Dear colleague,

Replacing a continuous source by a square grid of source points can change the transmission cross coefficients (TCCs) of the image. For a uniform convex source and an ideal pupil in focus, the change is bounded by the grid step and one perimeter. With $h$ the normalised step, $A_S$ the source area and $L$ the perimeter of the region of source points that contribute to the coefficient, I shall prove

$$|T^{h}-T|\le \frac{1}{A_S}\left(\frac{hL}{\sqrt2}+\frac{\pi h^2}{2}\right).$$

A wider form, $(2\sqrt2\,hL+2\pi h^2)/A_S$, also follows. It holds when each sample sits anywhere in its grid cell.

## 1. Premises and conventions

Pupil coordinates and spatial frequencies are measured in units of $\mathrm{NA}/\lambda$, and image positions $x$ in units of $\lambda/\mathrm{NA}$, referred to unit magnification. All are vectors in the plane. The premises are these.

1. Imaging is scalar. The pupil function is $P(s)=1$ for $|s|\le1$ and $P(s)=0$ otherwise, so there is no defocus, aberration or apodisation. I write $D$ for the closed unit disc.
2. The source is uniform on a closed, bounded, convex set $S$ of area $A_S>0$. Different source points are mutually incoherent.
3. The mask is thin and periodic, with transmission $t(x)=\sum_n a_n e^{2\pi i f_n\cdot x}$. Tilting the illumination shifts its spectrum and leaves the $a_n$ unchanged.
4. The grid points are $g=o+h(j,k)$ with integers $j,k$, step $h>0$ and any fixed offset $o$. Each grid point in $S$ has weight $h^2$, and the sum is divided by the exact area $A_S$.

## 2. From the Abbe image to an area

A source point $s$ illuminates the mask with the plane wave $e^{2\pi i s\cdot x}$. Order $n$ then reaches the pupil at $s+f_n$, and the image field is

$$E_s(x)=e^{2\pi i s\cdot x}\sum_n a_nP(s+f_n)e^{2\pi i f_n\cdot x}.$$

The prefactor has modulus 1 and drops out of the intensity. Incoherence lets us add intensities, so the Abbe image is

$$I(x)=\frac1{A_S}\int_S\Big|\sum_n a_nP(s+f_n)e^{2\pi i f_n\cdot x}\Big|^2d^2s .$$

Because $S$ is bounded, a finite number of orders can enter the pupil for some $s\in S$. The square may therefore be expanded and integrated term by term:

$$I(x)=\sum_{m,n}a_ma_n^*\,T_{mn}\,e^{2\pi i(f_m-f_n)\cdot x},\qquad
T_{mn}=\frac1{A_S}\int_S P(s+f_m)P(s+f_n)\,d^2s .$$

The integrand is 1 when both shifted points lie in the pupil, and 0 otherwise. Define the overlap region

$$K=S\cap(D-f_m)\cap(D-f_n),$$

where $D-f$ is the unit disc centred at $-f$. Then $T_{mn}=|K|/A_S$, with bars denoting area.

The same expansion applies to the gridded image, with the integral replaced by the weighted sum. If $N$ is the number of grid points in $K$,

$$T^{h}_{mn}=\frac{h^2N}{A_S},\qquad T^{h}_{mn}-T_{mn}=\frac{h^2N-|K|}{A_S}.$$

The optical question has become a geometrical one: by how much can $h^2N$ differ from $|K|$?

As an intersection of closed convex sets, $K$ is closed and convex. If $K$ is empty, both coefficients vanish and there is nothing to prove. Otherwise $K$ is either a single point or a set with interior. To see this, suppose $K$ contains a segment. Its midpoint lies inside both discs, because discs are strictly convex. The midpoint also lies in $S$, which is convex with positive area, so interior points of $S$ lie arbitrarily near it. Some of them are inside both discs, and $K$ has interior.

## 3. Cells turn the count into an area

Around each grid point $g$ put the closed square cell $Q_g$ of side $h$ centred on $g$. The cells cover the plane and overlap at most along their edges. Let $U$ be the union of the cells whose centres lie in $K$. Then

$$|U|=h^2N .$$

The farthest points of a cell from its centre are its corners, so every $x\in Q_g$ satisfies

$$|x-g|\le r,\qquad r=\frac{h}{\sqrt2}.$$

Introduce two companions of $K$:

- the outer set $K_r$, containing all points at distance at most $r$ from $K$;
- the inner set $K_{-r}$, containing all points whose surrounding closed disc of radius $r$ lies in $K$.

**Upper inclusion.** If $x\in U$, then $x$ lies in a cell whose centre $g$ is in $K$. Since $|x-g|\le r$, we have $x\in K_r$. Hence $U\subset K_r$.

**Lower inclusion.** If $x\in K_{-r}$, then $x$ lies in some cell $Q_g$. Since $|g-x|\le r$, the centre $g$ belongs to the disc of radius $r$ around $x$, and so to $K$. That cell is part of $U$. Hence $K_{-r}\subset U$.

Taking areas gives

$$|K_{-r}|\le h^2N\le |K_r|. \tag{1}$$

It remains to bound the two outer terms by $|K|$ and $L$.

## 4. The two boundary layers of a polygon

Let $G$ be a convex polygon with interior, edge lengths $\ell_i$ and perimeter $L_G=\sum_i\ell_i$.

**Outside.** Take a point outside $G$ at distance at most $r$, and look at its nearest point in $G$. If that point is inside an edge, the outside point lies in a rectangle of size $\ell_i\times r$ erected outwards on this edge. If it is a vertex, the outside point lies in a circular sector of radius $r$ whose angle is the exterior angle $\theta_i$ there. These pieces overlap at most along their borders. The exterior angles of a convex polygon sum to $2\pi$, so

$$|G_r|=|G|+\sum_i\ell_i r+\sum_i\tfrac12\theta_ir^2=|G|+L_Gr+\pi r^2. \tag{2}$$

**Inside.** Take a point $x\in G$ that is not in $G_{-r}$. Its distance $\delta$ from the boundary is less than $r$. If $\delta=0$, it lies on an edge. If $\delta>0$, the disc of radius $\delta$ about $x$ lies in $G$ and touches the boundary at a nearest point $q$. This $q$ cannot be a vertex: a disc touching there would not fit into an interior angle smaller than $\pi$. So $q$ is inside an edge, and the line from $x$ to $q$ is perpendicular to it. In either case $x$ lies in a rectangle of size $\ell_i\times r$ erected inwards on an edge. These rectangles may overlap, which gives an inequality:

$$|G|-|G_{-r}|\le L_Gr. \tag{3}$$

## 5. From polygons to the curved overlap region

Let $K$ have interior. Its perimeter $L$ is the length of its boundary curve, which is the supremum of the perimeters of inscribed polygons.

Given $\varepsilon>0$, choose vertices along the boundary so closely that neighbouring ones are separated by arcs no longer than $\varepsilon$, and so that their convex hull $G$ has interior. Then $G\subset K$ and $L_G\le L$. Every boundary point of $K$ is within $\varepsilon$ of a vertex, so the boundary lies in $G_\varepsilon$. Since $G_\varepsilon$ is convex, all of $K$ lies in it:

$$G\subset K\subset G_\varepsilon .$$

For the outer layer, a point within $r$ of $K$ is within $r+\varepsilon$ of $G$. Equation (2) gives

$$|K_r|\le|G_{r+\varepsilon}|\le |K|+L(r+\varepsilon)+\pi(r+\varepsilon)^2 .$$

Letting $\varepsilon\to0$ yields

$$|K_r|\le|K|+Lr+\pi r^2. \tag{4}$$

For the inner layer, $G\subset K$ implies $G_{-r}\subset K_{-r}$, and (3) gives $|K_{-r}|\ge|G|-Lr$. Equation (2), used with $\varepsilon$ in place of $r$, gives $|K|\le|G_\varepsilon|\le|G|+L\varepsilon+\pi\varepsilon^2$. Combining the two,

$$|K_{-r}|\ge|K|-L\varepsilon-\pi\varepsilon^2-Lr .$$

Again let $\varepsilon\to0$:

$$|K_{-r}|\ge|K|-Lr. \tag{5}$$

If $K$ is a single point, then $|K|=L=0$ and $|K_r|=\pi r^2$, so (4) and (5) hold as well.

## 6. The bound

Insert (4) and (5) into (1), and set $r=h/\sqrt2$:

$$-\frac{hL}{\sqrt2}\le h^2N-|K|\le\frac{hL}{\sqrt2}+\frac{\pi h^2}{2}.$$

Division by $A_S$ gives the promised result,

$$\boxed{\;|T^{h}_{mn}-T_{mn}|\le B_{mn}=\frac{1}{A_S}\left(\frac{hL_{mn}}{\sqrt2}+\frac{\pi h^2}{2}\right)\;} \tag{6}$$

where $L_{mn}$ is the perimeter of $K$ for the orders $m,n$. The offset $o$ does not appear, so you may shift the grid freely without changing the bound.

**Samples anywhere in their cells.** Suppose now that each cell is represented by one sample located anywhere in the closed cell. Two points of a cell are at most a full diagonal apart, so the inclusions of Section 3 hold with $r=\sqrt2\,h$. The area assigned wrongly to $K$ lies in the outer layer, and the area wrongly denied to it lies in the inner layer. By (4) and (5), their sum is at most

$$2Lr+\pi r^2=2\sqrt2\,hL+2\pi h^2 .$$

The error $h^2N-|K|$ is the difference of these two areas, so its modulus cannot exceed their sum. Hence

$$|T^{h}_{mn}-T_{mn}|\le\frac{2\sqrt2\,hL_{mn}+2\pi h^2}{A_S}. \tag{7}$$

This is four times the right side of (6). For a regular grid, each point is the centre of its own cell, and (6) applies.

## 7. Three consequences for your simulation

**One bound for all coefficients.** Let $L_S$ be the source perimeter. The map that sends each point to its nearest point in the convex set $K$ does not increase distances. It carries the boundary of $S$ onto the boundary of $K$: from any boundary point of $K$, follow an outward normal until it meets the boundary of $S$, and the map brings you back. Therefore $L_{mn}\le L_S$. For a disc source of radius $\sigma$, $L_S=2\pi\sigma$ and $A_S=\pi\sigma^2$, so every coefficient obeys

$$|T^{h}_{mn}-T_{mn}|\le\sqrt2\,\frac h\sigma+\frac{h^2}{2\sigma^2}. \tag{8}$$

The wavelength and NA have dropped out. What matters is the number of steps per source radius. To guarantee a tolerance $\tau$, set the right side equal to $\tau$ and take the positive root of the quadratic in $h/\sigma$:

$$h\le\sigma\left(\sqrt{2+2\tau}-\sqrt2\right). \tag{9}$$

**Intensity.** The image is linear in the TCCs. Applying the triangle inequality to its finite double sum gives, at every position,

$$|I^{h}(x)-I(x)|\le\sum_{m,n}|a_m||a_n|B_{mn},$$

where the sum runs over pairs with a non-empty overlap region.

**Normalisation by the count.** Suppose your code divides by the number $N_S$ of grid points in the source instead of by the exact area. It then computes $\tilde T=N/N_S$. Since $TA_S=|K|$,

$$\tilde T-T=\frac{(h^2N-|K|)-T(h^2N_S-A_S)}{h^2N_S}.$$

Section 6 applies to both brackets, the second with $K$ replaced by $S$. ($S$ is closed, bounded and convex with interior, which is all the argument needs.) Thus

$$|\tilde T-T|\le\frac{A_S\,(B_K+T B_S)}{h^2N_S}, \tag{10}$$

where $B_K$ and $B_S$ are the right side of (6) with perimeters $L$ and $L_S$. The source count brings its own error, which is why premise 4 specifies the exact area.

## 8. Numerical illustration

Take a disc source with $\sigma=0.3$ and step $h=0.02$, at $\mathrm{NA}=0.93$. The ArF exposure is modelled with an assumed wavelength of 193 nm. The mask is a line grating of pitch $p=200$ nm, and the coefficient sought is the one that couples its zeroth and first orders.

The first order lies at the normalised distance

$$d=\frac{\lambda}{p\,\mathrm{NA}}=1.038.$$

The source lies within the unit disc, so the zeroth order passes for every source point. The overlap region is then the lens shared by the source disc and a unit disc whose centre is $d$ away. Since $1-\sigma<d<1+\sigma$, the two circles cross. By the cosine rule, the half-angles of the lens arcs, seen from the source centre and from the other centre, satisfy

$$\cos\alpha=\frac{d^2+\sigma^2-1}{2d\sigma},\qquad\cos\beta=\frac{d^2+1-\sigma^2}{2d}.$$

The perimeter is the sum of two arcs, and the area is the sum of two circular segments:

$$L=2\sigma\alpha+2\beta,\qquad |K|=\sigma^2(\alpha-\sin\alpha\cos\alpha)+\beta-\sin\beta\cos\beta .$$

These give $L=1.366$ and $|K|=0.1103$. With $A_S=\pi\sigma^2=0.2827$, the exact coefficient is $T=0.3901$.

For the grid, choose the offset that puts the source centre at a cell corner: $g=((j+\tfrac12)h,(k+\tfrac12)h)$. Testing each grid point against both circles finds 280 points in the lens and 716 in the source. The results are:

| Quantity | Value |
|---|---|
| Gridded coefficient $T^h=h^2N/A_S$ | 0.3961 |
| Actual error $\lvert T^h-T\rvert$ | 0.0061 |
| Bound (6), regular grid | 0.0706 |
| Bound (7), samples anywhere in their cells | 0.282 |
| Bound (8), every TCC of this source | 0.0965 |
| Count-normalised coefficient $\tilde T$ | 0.3911 |
| Bound (10) on the error of $\tilde T$ | 0.107 |

The actual error respects bound (6), as it must. If you want a guaranteed error of at most $\tau=0.01$ in every TCC of this source, equation (9) asks for a step no larger than $h=0.00212$.

The pitch $p$ is varied in the plot, which shows bound (6) for the zeroth and first orders beside bound (8), with $\sigma=0.3$, $h=0.02$, $\mathrm{NA}=0.93$ and a wavelength of 193 nm held fixed. Bound (6) is small at the short-pitch end, where the lens has a short perimeter. It rises with the pitch towards bound (8) as the lens fills the source disc.

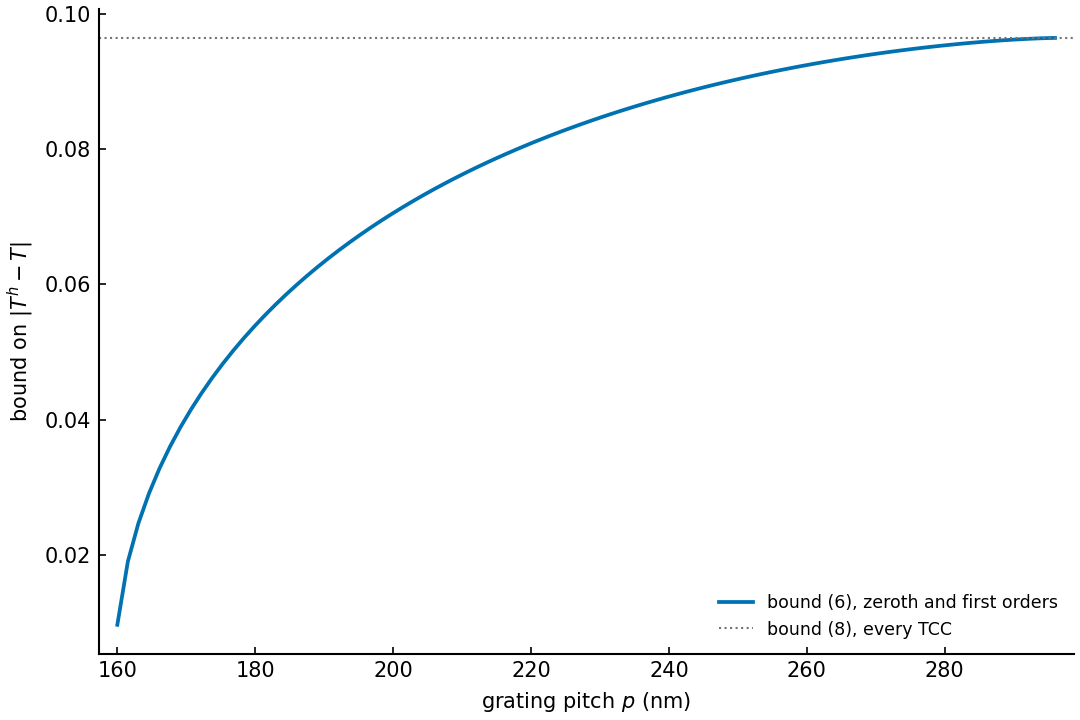

